# Which regimes of an axial electric field does the reflectivity basis of hydrogen survive?

**Question.** I am labelling the $n=2$ and $n=3$ states of hydrogen in an electric field along $z$. Parity is lost, but the mirror $y\to-y$ remains. I know that $\sigma=P\,e^{-i\pi J_y/\hbar}$ reverses $m$, and that one can form combinations of $|m\rangle$ and $|-m\rangle$ with a definite mirror eigenvalue. How do these labels behave when the field is weak or strong compared with the fine structure? What happens if a small field gradient also breaks the axial symmetry? I would like the scaling laws, the leading corrections and the crossover fields.

---

**Answer.** The eigenvalue of the full mirror is independent of the field. What changes is the parity content of a state, its $m$ content, and whether the mirror of the *orbital part alone* is a good label. Each change has its own crossover.

## Conventions and the mirror basis

I use Condon–Shortley phases. $P$ inverts positions and leaves spin unchanged, and $p=\pm1$ is its eigenvalue. Since $e^{-i\pi J_y/\hbar}|jm\rangle=(-1)^{j-m}|j,-m\rangle$,

$$\sigma|jmp\rangle=p(-1)^{j-m}|j,-m,p\rangle,\qquad \sigma^2=(-1)^{2j}.$$

Write the eigenvalue as $\eta$, so $\eta^2=(-1)^{2j}$: it is $\pm1$ for integer $j$ and $\pm i$ for half-integer $j$. Demanding $\sigma\psi=\eta\psi$ for $\psi\propto|jm\rangle+c|j,-m\rangle$ gives $c=\eta^*p(-1)^{j-m}$, hence for $m\neq0$

$$|j,|m|,\eta\rangle=\tfrac1{\sqrt2}\left[|jm\rangle+\eta^*p(-1)^{j-m}|j,-m\rangle\right].$$

For $m=0$ the bracket is $[1+\eta p(-1)^j]\,|j0\rangle$. It vanishes unless $\eta=p(-1)^j$.

For the orbital part $p=(-1)^l$, so $\sigma_{\rm orb}|lm\rangle=(-1)^m|l,-m\rangle$. The factor does not contain $l$. A field may therefore mix different $l$ without spoiling the mirror combination, and every orbital $m=0$ state has $\eta=+1$. A shell with $n^2$ orbital states splits into $n(n+1)/2$ states with $\eta=+1$ and $n(n-1)/2$ with $\eta=-1$.

With spin, the relation $\sigma^\dagger z\sigma=z$ gives

$$\langle j'p',-m|z|jp,-m\rangle=pp'(-1)^{j'-j}\langle j'p'm|z|jpm\rangle .$$

These signs match those in $c$, so the mirror combinations also survive the mixing of $j$.

## Dimensional analysis

The model has a fixed point nucleus without spin, and Dirac fine structure to order $\alpha^2$ without radiative shifts. The electron's potential energy in the field is $+eFz$ with $e,F>0$. A gradient, when present, adds

$$W=\tfrac12 eG(x^2-y^2),$$

which is invariant under $y\to-y$. Energies are those of perturbation theory, and couplings between shells enter only where stated.

The available scales are $E_h$, $a_0$ and $e$, so a level has the form

$$E=E_h\,\Phi_n\!\left(\frac{F}{F_0},\frac{G}{G_0},\alpha\right),\qquad F_0=\frac{E_h}{ea_0},\quad G_0=\frac{E_h}{ea_0^2}.$$

The mirror eigenvalue is a root of $(-1)^{2j}$ and contains none of these variables.

Inside $n=2$, three energies matter:

- Stark coupling: $d=3ea_0F$, from $\langle2s|z|2p_0\rangle=-3a_0$.
- Fine structure: $\Delta=E_{3/2}-E_{1/2}=\alpha^2E_h/32$.
- Gradient coupling: $g=6eGa_0^2$, from $\langle x^2-y^2\rangle=\pm12a_0^2$ in $2p_x$ and $2p_y$.

The shell problem thus depends on two ratios, $x=d/\Delta\propto F/\alpha^2$ and $y=g/\Delta\propto G/\alpha^2$. The model gives $\Delta=$ 0.0453 meV.

## Strong field, spin left out

For $G=0$, the linear Stark law of a hydrogen shell is

$$E^{(1)}=\tfrac32nk\,ea_0F,\qquad k=-(n-|m|-1),\ldots,n-|m|-1\ \text{in steps of 2}.$$

| Shell | $k$ | $\lvert m\rvert$ | orbital $\eta$ |
|---|---|---|---|
| 2 | ±1 | 0 | + |
| 2 | 0 | 1 | +, − |
| 3 | ±2 | 0 | + |
| 3 | ±1 | 1 | +, − |
| 3 | 0 | 0 | + |
| 3 | 0 | 2 | +, − |

At 10⁵ V/cm the step between neighbouring $k$ is 1.59 meV for $n=2$ and 2.38 meV for $n=3$.

**Leading correction for the outermost pair.** Take $|m|=n-1$, which has $k=0$ and no linear shift. In atomic units with $f=F/F_0$, the unperturbed state is $\psi_0\propto(x+iy)^{n-1}e^{-r/n}$ (here $x,y,z$ are coordinates). Try $\psi_1=z\,q(r)\,\psi_0$. Because $z(x+iy)^{n-1}$ is a harmonic polynomial of degree $n$, the first-order equation $(H_0-E_0)\psi_1=-fz\psi_0$ becomes

$$-\tfrac12q''+\frac{q'}{n}-\frac{(n+1)q'}{r}+\frac{q}{nr}=-f .$$

Its polynomial solution is $q=-\tfrac n2f\,[n(n+1)+r]$. With

$$\langle\cos^2\theta\rangle=\frac1{2n+1},\quad \langle r^2\rangle=\frac{n^2}{4}(2n+1)(2n+2),\quad \langle r^3\rangle=\frac n2(2n+3)\langle r^2\rangle,$$

the second-order energy is

$$E^{(2)}=-\frac{n^4(n+1)(4n+5)}8\,E_h\left(\frac F{F_0}\right)^2 .$$

The coefficient is 78 for $n=2$ and 688.5 for $n=3$, and it tends to $n^6/2$ for large $n$. Both mirror partners shift equally, because $\sigma_{\rm orb}$ commutes with the Hamiltonian and reverses $L_z$. At the field above, the shifts are −8.03 × 10⁻⁴ meV and −0.00709 meV.

**Two ends of the linear range.** The quadratic shift equals the linear step at

$$F_q=\frac{12}{n^3(n+1)(4n+5)}F_0 .$$

At the lower end, the fine-structure span of the shell, $\alpha^2E_h(n-1)/(2n^4)$, equals the linear step at

$$F_{\rm fs}=\frac{\alpha^2(n-1)}{3n^5}F_0 .$$

Their ratio is

$$\frac{F_q}{F_{\rm fs}}=\frac{36n^2}{\alpha^2(n^2-1)(4n+5)}\;\longrightarrow\;\frac{9}{\alpha^2n}\quad(n\to\infty).$$

| Shell | $F_{\rm fs}$ (V/cm) | $F_q$ (V/cm) | ratio |
|---|---|---|---|
| 2 | 2850 | 1.98 × 10⁸ | 6.93 × 10⁴ |
| 3 | 751 | 3.36 × 10⁷ | 4.47 × 10⁴ |

## From weak to strong field with spin: parity fades, the mirror stays

Measure energies from the $2s_{1/2}$, $2p_{1/2}$ level in units of $\Delta$. The gradient changes $m$ by 2, so the eight $n=2$ states form two blocks that $\sigma$ maps onto each other. In the basis $(p_{+1}\!\uparrow,\ p_{-1}\!\uparrow,\ p_0\!\downarrow,\ s\!\downarrow)$ one block is

$$\frac H\Delta=\begin{pmatrix}1&-y&0&0\\-y&\frac13&\frac{\sqrt2}3&0\\0&\frac{\sqrt2}3&\frac23&-x\\0&0&-x&0\end{pmatrix}.$$

The fractions are matrix elements of the projector on $j=3/2$, namely $(2+2\,\mathbf l\cdot\mathbf s/\hbar^2)/3$ for $l=1$.

Set $y=0$. The state $p_{+1}\!\uparrow$ stays at $u=E/\Delta=1$, and the other three obey

$$u^3-u^2-x^2u+\tfrac13x^2=0 .$$

**Weak field, $x\ll1$.** The degenerate $s_{1/2}$, $p_{1/2}$ pair splits linearly, and repulsion from $p_{3/2}$ adds the quadratic terms:

$$u=\pm\frac x{\sqrt3}-\frac{x^2}3,\qquad u=1+\frac{2x^2}3 .$$

**Strong field, $x\gg1$.** The fine structure is now the perturbation:

$$u=\frac13\pm\left(x+\frac1{6x}\right),\qquad u=\frac13-\frac2{27x^2}.$$

**Parity.** The weight of $s$ in an eigenstate is the $s$ minor of $u-H/\Delta$ divided by the derivative of the cubic. Since $\langle P\rangle$ is twice this weight minus one,

$$\langle P\rangle=\frac{2u(u-1)}{3u^2-2u-x^2}-1 .$$

On the highest branch, which starts as $p_{3/2}$,

$$\langle P\rangle\simeq-1+\tfrac43x^2\ (x\ll1),\qquad \langle P\rangle\simeq-\frac1{3x}\ (x\gg1).$$

A natural midpoint is $\langle P\rangle=-\tfrac12$. Eliminating $x^2=u^2(u-1)/(u-\tfrac13)$ turns this condition into $3u^2-5u+1=0$. The root above 1 is $u=(5+\sqrt{13})/6$, which gives $x=$ 0.901, or a field of 2570 V/cm.

| $F$ (V/cm) | $x$ | $\langle P\rangle$ | weak-field form | strong-field form |
|---|---|---|---|---|
| 1000 | 0.351 | −0.860 | −0.836 | −0.951 |
| 3000 | 1.05 | −0.432 | 0.475 | −0.317 |
| 10000 | 3.51 | −0.112 | 15.4 | −0.0951 |

In every row the state and its mirror image are degenerate, and their combinations have $\sigma=\pm i$.

## A gradient in strong field: when is the orbital mirror a good label?

Let $x\gg1$ and $x\gg y$. The states $p_0$ and $s$ then move away to $\pm d$. What remains is the pair $p_{\pm1}\!\uparrow$, with

$$u_\pm=\frac23\pm\rho,\qquad \rho=\sqrt{\tfrac19+y^2}.$$

The gradient term on this pair is $g\,\sigma_{\rm orb}$, which favours states of definite orbital mirror. The spin-orbit term favours definite $m_l$. The upper state has

$$\langle\sigma_{\rm orb}\rangle=\frac{y}{\sqrt{\frac19+y^2}} .$$

| | energies $u$ | $\langle\sigma_{\rm orb}\rangle$, upper state |
|---|---|---|
| $y\ll\frac13$ | $1+\frac32y^2$ and $\frac13-\frac32y^2$ | $3y$ |
| $y\gg\frac13$ | $\frac23\pm\left(y+\frac1{18y}\right)$ | $1-\frac1{18y^2}$ |

The crossover is at $g=\Delta/3$, hence

$$G_c=\frac{\Delta}{18ea_0^2}\propto\alpha^2 ,$$

which is 8.98 × 10¹⁰ V/cm².

**Correction from finite $F$.** Eliminating $p_0\!\downarrow$ and $s\!\downarrow$ adds to the $p_{-1}\!\uparrow$ energy

$$\frac29\,\frac{u}{u(u-\frac23)-x^2}\simeq-\frac{2u}{9x^2}.$$

The weight of $p_{-1}\!\uparrow$ in the two states is $\frac12(1\mp\frac1{3\rho})$. To order $x^{-2}$ the levels therefore shift by

$$\delta u_\pm=-\frac{u_\pm}{9x^2}\left(1\mp\frac1{3\rho}\right).$$

**Numbers.** For an assumed gradient of 10¹¹ V/cm² at 10⁵ V/cm, $y=$ 0.371 and $x=$ 35.1. The upper state has $\langle\sigma_{\rm orb}\rangle=$ 0.744, and the pair is split by 0.0452 meV. The full mirror still has eigenvalues $\pm i$.

## A gradient in weak field: a crossover that scales as $\sqrt G$

Now let $x,y\ll1$. The relevant states are $|\frac32,\frac32\rangle$ and $|\frac32,-\frac12\rangle$. The Stark shift separates them by $2x^2/3$, and the gradient couples them with strength $y/\sqrt3$, because $|\frac32,-\frac12\rangle$ contains $p_{-1}\!\uparrow$ with amplitude $1/\sqrt3$. Their splitting in units of $\Delta$ is

$$S=2\sqrt{\frac{x^4}9+\frac{y^2}3}.$$

This two-state form has the limits

$$S\simeq\frac{2y}{\sqrt3}\left(1+\frac{x^4}{6y^2}\right)\ (x^2\ll y),\qquad S\simeq\frac{2x^2}3\left(1+\frac{3y^2}{2x^4}\right)\ (x^2\gg y).$$

The two terms under the root are equal at $x^2=\sqrt3\,y$, so the crossover field is

$$F_*=\frac{\sqrt{\sqrt3\,g\Delta}}{3ea_0}\propto\alpha\sqrt G .$$

For $F\ll F_*$ the eigenstates are nearly equal mixtures of $m_J=\frac32$ and $-\frac12$. For $F\gg F_*$ they approach definite $m_J$. At $F=0$, coupling to $p_{1/2}$ raises both levels by a further $y^2/3$.

For an assumed weaker gradient of 2 × 10⁸ V/cm², $F_*$ is 102 V/cm. At 100 V/cm the splitting is 13.0 MHz when divided by $h$.

The two-state splitting is compared with its leading gradient and Stark limits as $F$ varies, with the gradient held at 2 × 10⁸ V/cm². It follows the constant gradient limit at low field and the quadratic Stark limit at high field. The limits cross at $F_*$, where the two-state splitting lies visibly above both.

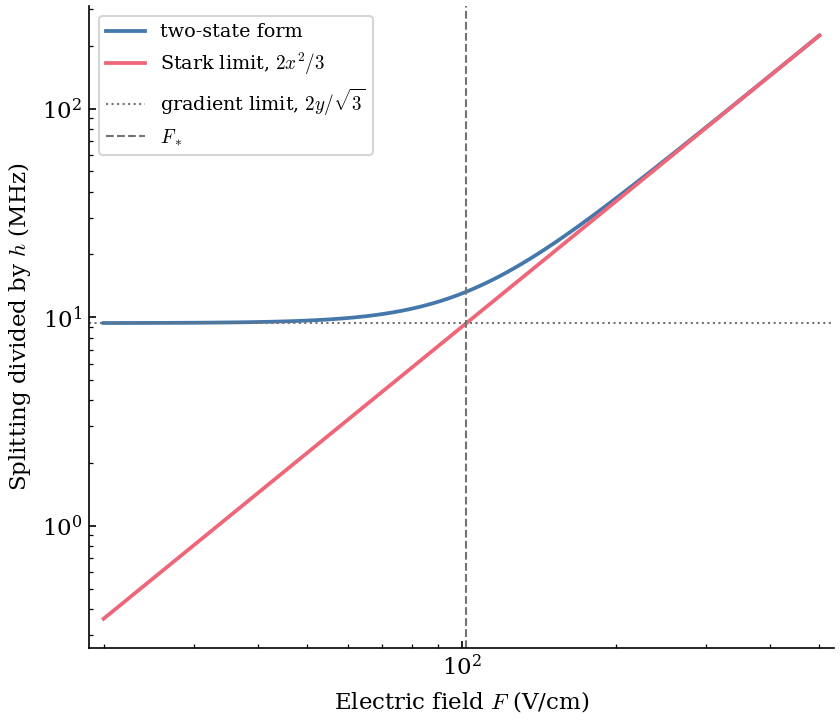

## The $|m|=1$ states of $n=3$

Leave the fine structure out and keep $F$ and $G$. The mirror separates the four $|m|=1$ states into two $2\times2$ problems, each with one $3p$ and one $3d$ orbital. The mean values of $x^2-y^2$ are $72\eta a_0^2$ and $36\eta a_0^2$, and the Stark coupling has magnitude $\frac92ea_0F$. Therefore

$$E=27\eta\,eGa_0^2\pm\sqrt{\left(\tfrac92ea_0F\right)^2+\left(9eGa_0^2\right)^2}.$$

- **Strong field, $F\gg2Ga_0$:** $E\simeq27\eta\,eGa_0^2\pm\left(\frac92ea_0F+9eG^2a_0^3/F\right)$. The orbitals are equal $p$–$d$ mixtures to leading order.
- **Weak field, $F\ll2Ga_0$:** the levels approach $36\eta\,eGa_0^2$ and $18\eta\,eGa_0^2$, and their separation grows by $\frac94eF^2/G$.
- **Crossover:** $G=F/(2a_0)$, which at 10⁵ V/cm is 9.45 × 10¹² V/cm².

The separation of the two mirror partners on the same branch is $54eGa_0^2$, whatever the value of $F$. For the larger assumed gradient it is 0.151 meV.

## Which label to use

| Change | Crossover | Scaling |
|---|---|---|
| parity of the $p_{3/2}$ branch fades, $n=2$ | $d\approx\Delta$ | $F\propto\alpha^2$ |
| definite $m_J$ replaces mixed $m_J$, $n=2$, weak field | $d^2=\sqrt3\,g\Delta$ | $F\propto\alpha\sqrt G$ |
| orbital mirror replaces $m_l$, $n=2$, strong field | $g=\Delta/3$ | $G\propto\alpha^2$ |
| $p$–$d$ mixing, $n=3$, no spin | $G=F/(2a_0)$ | $G\propto F$ |

With $G=0$, the pair $(|m_J|,\sigma)$ labels the states at every $F$ in the model. With $G\neq0$, $m_J$ is lost and $\sigma=\pm i$ remains.